\section{Acid dilution life of a spiked sulfuric-peroxide bath}

\subsection{Premises and conventions}

A bath of sulfuric acid and hydrogen peroxide is filled to the volume $V$. It is replenished in cycles. In each cycle a volume $v$ of bath liquid is withdrawn first, and the same volume $v$ of aqueous peroxide, the spike, is then added. The replaced fraction is
\begin{equation}
r=\frac{v}{V},\qquad 0<r<1 .
\label{eq:r}
\end{equation}

The word acid needs a convention, because peroxide converts part of the sulfuric acid into peroxo acids:
\begin{equation}
\mathrm{H_2SO_4+H_2O_2\rightleftharpoons H_2SO_5+H_2O},
\label{eq:caro}
\end{equation}
\begin{equation}
\mathrm{2\,H_2SO_4+H_2O_2\rightleftharpoons H_2S_2O_8+2\,H_2O}.
\label{eq:peroxodi}
\end{equation}
Both reactions conserve the number of sulfur atoms. The amount of acid $m$ is therefore defined as the amount of dissolved sulfur in sulfuric acid, in its peroxo acids and in the anions of all of them. The acid concentration is $c=m/V$ at the filling volume. With this definition, neither the position of the equilibria nor the dissociation of the acids enters the balance.

The derivation uses five premises.
\begin{enumerate}
\item The bath is uniform whenever liquid is withdrawn.
\item The spike contains no sulfur.
\item Sulfur leaves the bath with the withdrawn liquid and by no other path. It neither evaporates nor precipitates.
\item Liquid volumes add on mixing, and neither evaporation nor reaction changes the liquid volume. Each cycle thus ends at the volume $V$.
\item The bath starts at the concentration $c_0$ and is to be used down to a threshold $c_{\min}$, with $c_0>c_{\min}>0$.
\end{enumerate}
The index $n$ counts completed spikes, so that $c_n$ is the concentration after the $n$th spike has been mixed in, and $c_0$ is the concentration before the first.

\subsection{Balance over one cycle}

Before cycle $n+1$ the bath holds the amount $m_n=c_nV$. By the first premise the withdrawn volume $rV$ has the concentration $c_n$ and carries away the amount $c_n rV$. By the second premise the spike returns no acid. By the third premise there is no further loss. The amount after the cycle is
\begin{equation}
m_{n+1}=c_nV-c_n rV=(1-r)\,m_n .
\label{eq:amount}
\end{equation}
By the fourth premise the volume is again $V$. Division by $V$ gives
\begin{equation}
c_{n+1}=(1-r)\,c_n .
\label{eq:recurrence}
\end{equation}

The withdrawal may take place in several portions between two spikes. Taking liquid from a uniform solution leaves its concentration unchanged, so every portion has the concentration $c_n$, and the portions together remove $c_n$ times their total volume. Liquid carried out on wafers counts as such a portion. The fraction $r$ then refers to all liquid that leaves between two spikes.

\subsection{Concentration after $n$ spikes}

The solution of Eq.~\eqref{eq:recurrence} is
\begin{equation}
c_n=c_0(1-r)^n .
\label{eq:cn}
\end{equation}
The proof is by induction. For $n=0$ the formula gives $c_0$. If it holds for some $n$, then Eq.~\eqref{eq:recurrence} gives $c_{n+1}=(1-r)c_0(1-r)^n=c_0(1-r)^{n+1}$, which is the formula for $n+1$.

The total acid withdrawn provides a check. The withdrawal that precedes spike $k+1$ removes $rVc_k$. Summing the geometric series over the first $n$ cycles gives
\begin{equation}
\sum_{k=0}^{n-1} rVc_k
=rVc_0\,\frac{1-(1-r)^n}{1-(1-r)}
=V(c_0-c_n).
\label{eq:balance}
\end{equation}
The amount withdrawn equals the amount missing from the bath, as conservation of sulfur requires.

The same recurrence describes the origin of the liquid. Let $u_n$ be the volume in the bath that was delivered by spikes. A withdrawal leaves the part $(1-r)u_n$, and the spike adds $rV$:
\begin{equation}
u_{n+1}=(1-r)u_n+rV,\qquad u_0=0 .
\label{eq:spikeliquid}
\end{equation}
Subtracting both sides from $V$ gives $V-u_{n+1}=(1-r)(V-u_n)$, and hence
\begin{equation}
u_n=V\left[1-(1-r)^n\right].
\label{eq:un}
\end{equation}
The volume fraction that remains from the original fill is $(1-r)^n=c_n/c_0$. Part of each later withdrawal therefore consists of liquid from earlier spikes. This is why the acid falls geometrically and not by the fixed step $rc_0$.

\subsection{Number of spikes to the threshold}

The bath is at or above the threshold after $n$ spikes if
\begin{equation}
c_0(1-r)^n\geq c_{\min}.
\label{eq:condition}
\end{equation}
Both sides are positive, and the logarithm is an increasing function. The condition is therefore equivalent to
\begin{equation}
n\ln(1-r)\geq-\Lambda,\qquad
\Lambda=\ln\frac{c_0}{c_{\min}}>0 .
\label{eq:logcondition}
\end{equation}
Since $0<1-r<1$, the factor $\ln(1-r)$ is negative. Division by it reverses the inequality:
\begin{equation}
n\leq n^*,\qquad
n^*=\frac{\ln(c_0/c_{\min})}{-\ln(1-r)} .
\label{eq:nstar}
\end{equation}

The number $n^*$ is in general not an integer, whereas spikes are counted in integers. Two integers follow from it. The largest number of spikes after which the bath still meets the threshold is
\begin{equation}
N_{\mathrm{keep}}=\lfloor n^*\rfloor ,
\label{eq:keep}
\end{equation}
where $\lfloor x\rfloor$ is the largest integer not above $x$. The smallest number of spikes that brings the concentration to the threshold or below it is
\begin{equation}
N_{\mathrm{reach}}=\lceil n^*\rceil ,
\label{eq:reach}
\end{equation}
where $\lceil x\rceil$ is the smallest integer not below $x$. The two coincide if $n^*$ is an integer, and the concentration then equals $c_{\min}$ after that spike. Otherwise they differ by one.

A life in time follows once the schedule is fixed. Let the spikes be added and mixed in at the times $\tau,2\tau,3\tau,\ldots$ after the start, each in a time much shorter than $\tau$ that is set to zero here. The concentration stays at its last value until the next spike. The first spike that takes it below $c_{\min}$ has the number $N_{\mathrm{keep}}+1$, so the dilution life is
\begin{equation}
t_{\mathrm{life}}=(N_{\mathrm{keep}}+1)\,\tau .
\label{eq:time}
\end{equation}

\subsection{Bounds and choice of the spike volume}

The denominator of Eq.~\eqref{eq:nstar} can be written as an integral,
\begin{equation}
-\ln(1-r)=\int_0^r\frac{dx}{1-x}.
\label{eq:integral}
\end{equation}
For $0<x<r$ the integrand lies between $1$ and $1/(1-r)$. The integral therefore lies between $r$ and $r/(1-r)$, and
\begin{equation}
\Lambda\left(\frac1r-1\right)<n^*<\frac{\Lambda}{r}.
\label{eq:bounds}
\end{equation}
The two bounds are $\Lambda$ apart. The simple estimate $\Lambda/r$ thus exceeds $n^*$ by less than $\Lambda$ spikes, whatever the value of $r$.

The relation can also be solved for the spike. Suppose that the bath has to meet the threshold after $N$ spikes, with $N\geq1$. Condition~\eqref{eq:condition} with $n=N$ reads $(1-r)^N\geq c_{\min}/c_0$. Taking the positive $N$th root and solving for $r$ gives
\begin{equation}
r\leq r_{\max}=1-\left(\frac{c_{\min}}{c_0}\right)^{1/N}.
\label{eq:rmax}
\end{equation}
The largest admissible spike volume is $r_{\max}V$.

Spikes of unequal size are covered by the same balance. If cycle $k$ replaces the fraction $r_k$, with $0<r_k<1$, repeated use of Eq.~\eqref{eq:amount} gives
\begin{equation}
c_n=c_0\prod_{k=1}^{n}(1-r_k)
\leq c_0\left(1-\frac1n\sum_{k=1}^{n}r_k\right)^n .
\label{eq:unequal}
\end{equation}
The inequality is that between the geometric and the arithmetic mean of the positive numbers $1-r_k$, with equality if all of them are equal. For a fixed number of spikes and a fixed total spike volume, equal spikes therefore retain the most acid.

\subsection{Order of withdrawal and addition}

The result depends on the order of the two operations. Let $s=v/V$ be the ratio of spike volume to filling volume. If liquid is withdrawn first, the replaced fraction is $r=s$, as above. Now let the spike be added first and mixed in, after which the excess volume $v$ leaves through an overflow. The mixture has the volume $V+v$, and the fraction of it that leaves is
\begin{equation}
r'=\frac{v}{V+v}=\frac{s}{1+s},\qquad 1-r'=\frac{1}{1+s}.
\label{eq:overflow}
\end{equation}
The acid is multiplied by $1-r'$ in each cycle. Replacing $r$ by $r'$ in Eq.~\eqref{eq:nstar} gives
\begin{equation}
n^*_{\mathrm{over}}=\frac{\Lambda}{\ln(1+s)} .
\label{eq:nover}
\end{equation}

A third mode is continuous addition with simultaneous overflow from a uniform bath. When the volume $dU$ is added, the same volume leaves with the concentration $m/V$, so that
\begin{equation}
\frac{dm}{dU}=-\frac{m}{V},\qquad m(U)=m_0e^{-U/V}.
\label{eq:continuous}
\end{equation}
The threshold is reached at $U=V\Lambda$. Expressed in units of the spike volume $v$, this is
\begin{equation}
n^*_{\mathrm{cont}}=\frac{\Lambda}{s}.
\label{eq:ncont}
\end{equation}
The same law is the limit of many small spikes. If a fixed total volume $U$ is divided into $n$ equal spikes, Eq.~\eqref{eq:cn} gives $c_n=c_0[1-U/(nV)]^n$, which tends to $c_0e^{-U/V}$ as $n\to\infty$.

The three counts can be ordered. For $0<x<s<1$ one has $1/(1+x)<1<1/(1-x)$. Integration from $0$ to $s$ gives $\ln(1+s)<s<-\ln(1-s)$, and therefore
\begin{equation}
n^*<n^*_{\mathrm{cont}}<n^*_{\mathrm{over}} .
\label{eq:order}
\end{equation}
Withdrawal before addition removes undiluted bath liquid and so gives the smallest of the three counts. The difference between the largest and the smallest count follows from the expansions
\begin{equation}
\frac{1}{\ln(1+s)}=\frac1s+\frac12+O(s),\qquad
\frac{1}{-\ln(1-s)}=\frac1s-\frac12+O(s).
\label{eq:expansions}
\end{equation}
Their difference tends to $1$ as $s\to0$. Hence $n^*_{\mathrm{over}}-n^*$ tends to $\Lambda$, a number that does not depend on the spike volume.

\subsection{Loss of liquid volume without loss of acid}

The fourth premise excludes evaporation and volume contraction. Their effect can be derived by relaxing this premise while the others are kept. After the initial fill and after each spike, let the liquid volume decrease from $V$ by $w$ before the next withdrawal, with $0\leq w<v$. The decrease comprises contraction on mixing and the escape of sulfur-free vapour and gas. The symbol $c_n=m_n/V$ still denotes the amount of acid per filling volume.

Before the next withdrawal the volume is $V-w$ and the concentration is $c_nV/(V-w)$. To make room for a spike of volume $v$, the liquid has to be lowered to $V-v$, so the volume $v-w$ is withdrawn. The remaining amount is
\begin{equation}
m_{n+1}=m_n\left(1-\frac{v-w}{V-w}\right)
=m_n\,\frac{V-v}{V-w}.
\label{eq:shrink}
\end{equation}
The factor is again the same in every cycle and lies between $0$ and $1$. The steps that led to Eq.~\eqref{eq:nstar} now give
\begin{equation}
n^*_w=\frac{\Lambda}{\ln\left[(V-w)/(V-v)\right]} .
\label{eq:nw}
\end{equation}
For $w=0$ this is Eq.~\eqref{eq:nstar}. The denominator decreases as $w$ increases, so the loss of volume raises $n^*_w$. As $w$ approaches $v$, the denominator tends to zero and $n^*_w$ grows without bound, because no liquid then has to be withdrawn and no acid leaves.

\subsection{Numerical illustration}

The bath has the filling volume $V=40$~L, and each spike has the volume $v=0.4$~L. Liquid is withdrawn before each addition. The model bath has an assumed initial acid concentration $c_0=14$~mol/L and an assumed threshold $c_{\min}=10$~mol/L. The results below are those of this model.

The replaced fraction and the logarithm of the concentration ratio are
\begin{equation}
r=0.010,\qquad \Lambda=0.3365.
\label{eq:numinput}
\end{equation}
Equation~\eqref{eq:nstar} gives
\begin{equation}
n^*=\frac{0.3365}{0.01005}=33.48.
\label{eq:numresult}
\end{equation}
The bath therefore meets the threshold after $N_{\mathrm{keep}}=33$ spikes and falls below it with spike $N_{\mathrm{reach}}=34$. Equation~\eqref{eq:cn} confirms this: the concentration is 10.05~mol/L after the former and 9.948~mol/L after the latter. With spikes at the interval $\tau$, the dilution life is $34\,\tau$. The spikes that the bath takes while it meets the threshold have a total volume of 13.2~L.

For the same spike volume, continuous addition gives $n^*_{\mathrm{cont}}=33.65$, and addition before overflow gives $n^*_{\mathrm{over}}=33.82$. Both have the same integer part as $n^*$, so the order of operations does not change the number of admissible spikes in this case.

If the bath has to meet the threshold after 50 spikes, Eq.~\eqref{eq:rmax} limits the spike volume to $r_{\max}V=0.268$~L. If instead the spike volume is kept and the liquid loses an assumed volume $w=0.1$~L per cycle without loss of acid, Eq.~\eqref{eq:nw} gives $n^*_w=44.58$, and the number of admissible spikes rises from 33 to 44.

Relaxing the fourth premise leads to Eq.~\eqref{eq:nw}, whose count $n^*_w$ is plotted here against the volume loss $w$ per cycle, with $V=40$~L, $v=0.4$~L, $c_0=14$~mol/L and $c_{\min}=10$~mol/L held fixed. The curve starts at $n^*$ for $w=0$ and rises ever more steeply as $w$ increases towards $v$.

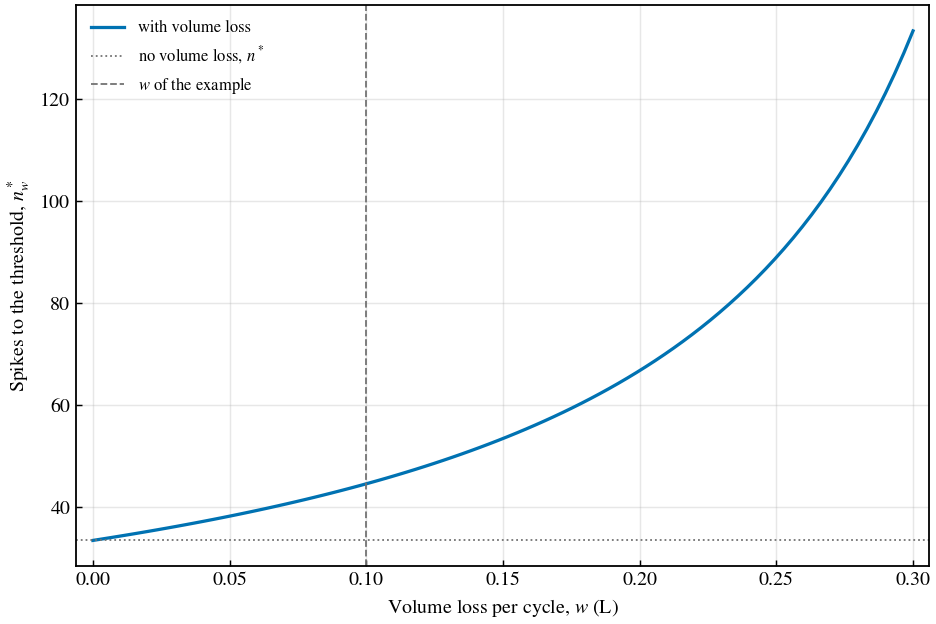

